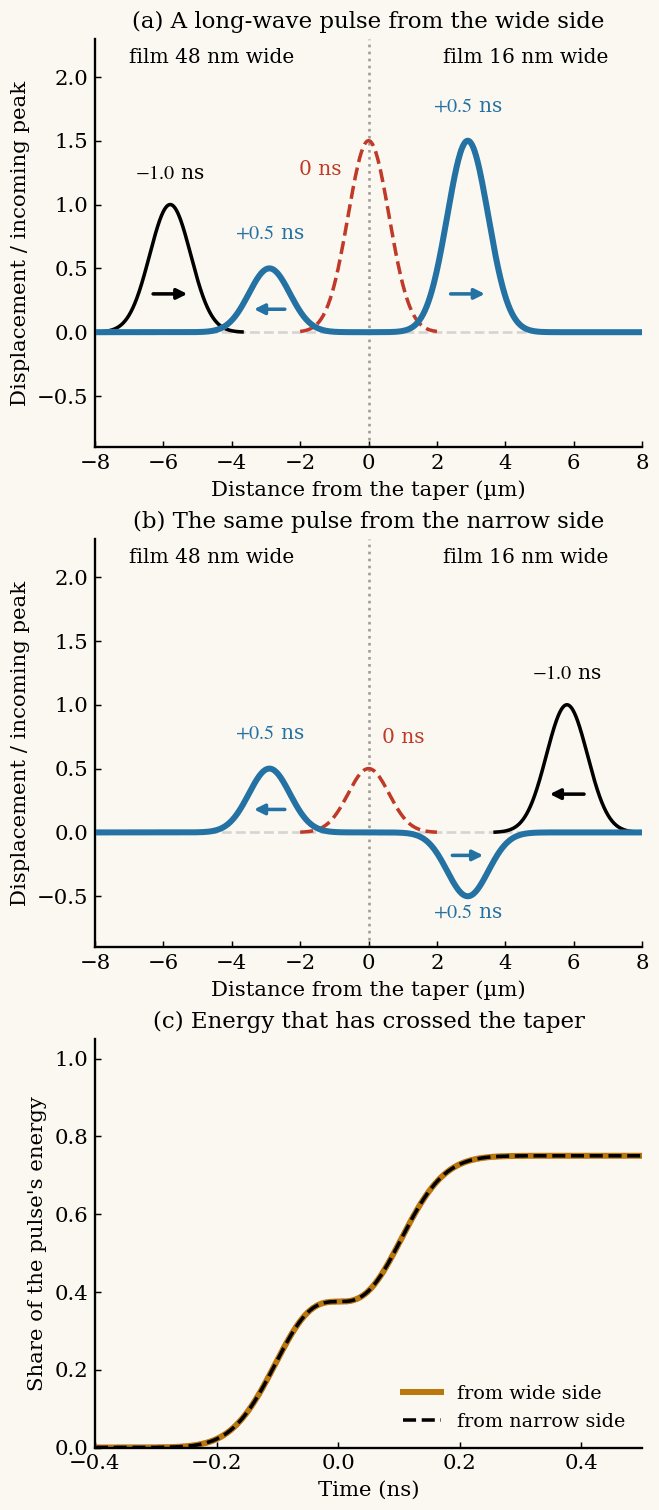

Follow the black pulse in panel (a) as it travels right along a silicon film modelled as a lossless elastic sheet with one displacement at each point. The pulse is micrometres long, while the taper is only 32 nm long, so the pulse meets it as a sudden joint.

**1. The joint sets two conditions.** The film doesn't tear, so the displacement is the same on both sides. For an incoming height of 1, a reflected height $r$ and a transmitted height $t$,

$$1+r=t.$$

The short joint has negligible mass, so the forces on it must balance. Force is proportional to width times the slope of the displacement. Reversing a pulse's direction of travel reverses the slope that accompanies a given motion, so $r$ enters with a minus sign. With widths in the ratio 3:1,

$$3(1-r)=t.$$

Together these give $r=\tfrac12$ and $t=\tfrac32$. The narrow film pulls back weakly, so the joint swings further than the incoming pulse alone would move it. The two blue pulses in (a) are the result.

**2. Send the pulse the other way.** In (b) it comes from the narrow side, and the force condition becomes $1-r=3t$. Now $r=-\tfrac12$ and $t=\tfrac12$. The wide film resists so strongly that the joint moves less than the incoming pulse would move it. The reflected pulse must supply the difference, which is why it hangs below the axis.

**3. Count the energy.** All the pulses have the same length, so their energy is proportional to width times height squared. The transmitted shares are

$$\text{from wide: } \tfrac13\left(\tfrac32\right)^2=\tfrac34,\qquad \text{from narrow: } 3\left(\tfrac12\right)^2=\tfrac34.$$

The pulse sent from the wide side brings three times as much energy as the other, and three times as much gets through, so the share is the same. Each reflected pulse keeps the remaining quarter, because squaring removes the sign of $r$. Since the incoming pulses also have the same shape and speed, the two curves in (c) coincide throughout.

**4. Watch the energy cross.** Halfway up, the curves in (c) pause. Read off the time of the pause and find the pulse drawn for that moment in (a) or (b): what part of it lies on the dotted line? There the slope is zero, so no force is transmitted, and the joint is momentarily at rest. Power is force times velocity, so none flows. The energy crosses in two equal portions, one with the front flank and one with the rear.

The timing even reveals the pulse's shape. Panel (c) climbs most steeply about 0.1 ns before and after the pause. Panel (a) shows the pulse covering 5.8 µm in 1 ns, so its steepest points lie about

$$5.8\ \text{µm/ns}\times0.1\ \text{ns}\approx0.6\ \text{µm}$$

on either side of its crest.